# Cut the 60 µm line into 15 µm segments, not 30 µm

Hi Leila,

For the test at 1 MA/cm², choose the 15 µm segments, with atom-blocking barriers at both ends of each. Going from 60 to 30 µm gains you almost nothing. Compare the times at which the blue and yellow curves cross the dotted line in panel (c). By then, the cathode has barely felt the far end of either line.

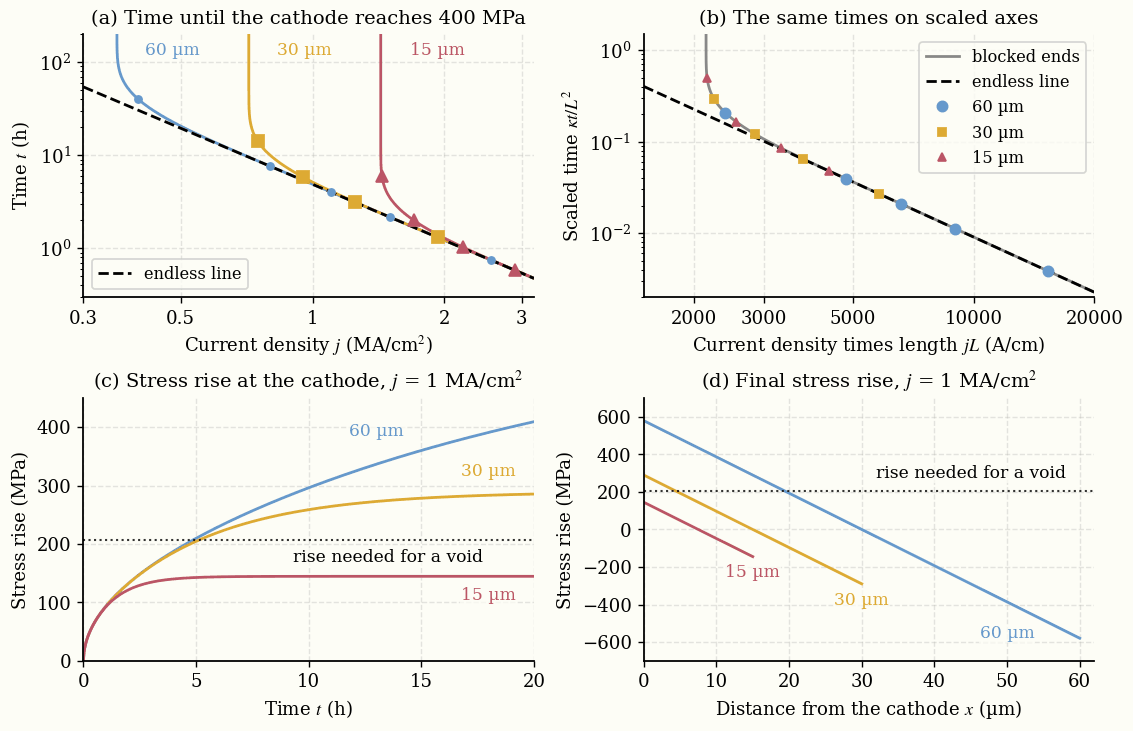

The red curve never crosses, and waiting longer won't change that. The electron wind carries atoms towards the anode, raising the tension at the cathode and lowering it at the anode. This stress gradient drives atoms back. Once the two drives cancel, the net flow is zero and the stress stops changing.

Panel (d) shows that final balance. All three lines have the same slope, because the current sets the gradient needed to hold off the wind. No atoms enter or leave, so the stress rise must average to zero along the line. The cathode therefore gets the slope times half the length, and a short line runs out of length before it reaches the void threshold.

You can get the longest safe segment from the same panel. On the blue line, measure the horizontal distance from its crossing with the dotted line to its zero at 30 µm, then double it. You should find a little over 20 µm. Diffusivity doesn't enter: faster atoms would only bring the line to the same final stress sooner.

I wouldn't build right at that limit. The curves come from a stress-diffusion model of aluminium in silica at 500 K, with rough typical inputs. It assumes a uniform line with no void at the start, a known initial tension and a void threshold of 400 MPa. The gap between the red plateau and the dotted line in (c) is your margin if the real initial tension is higher or the real threshold lower.

Best,
Tomasz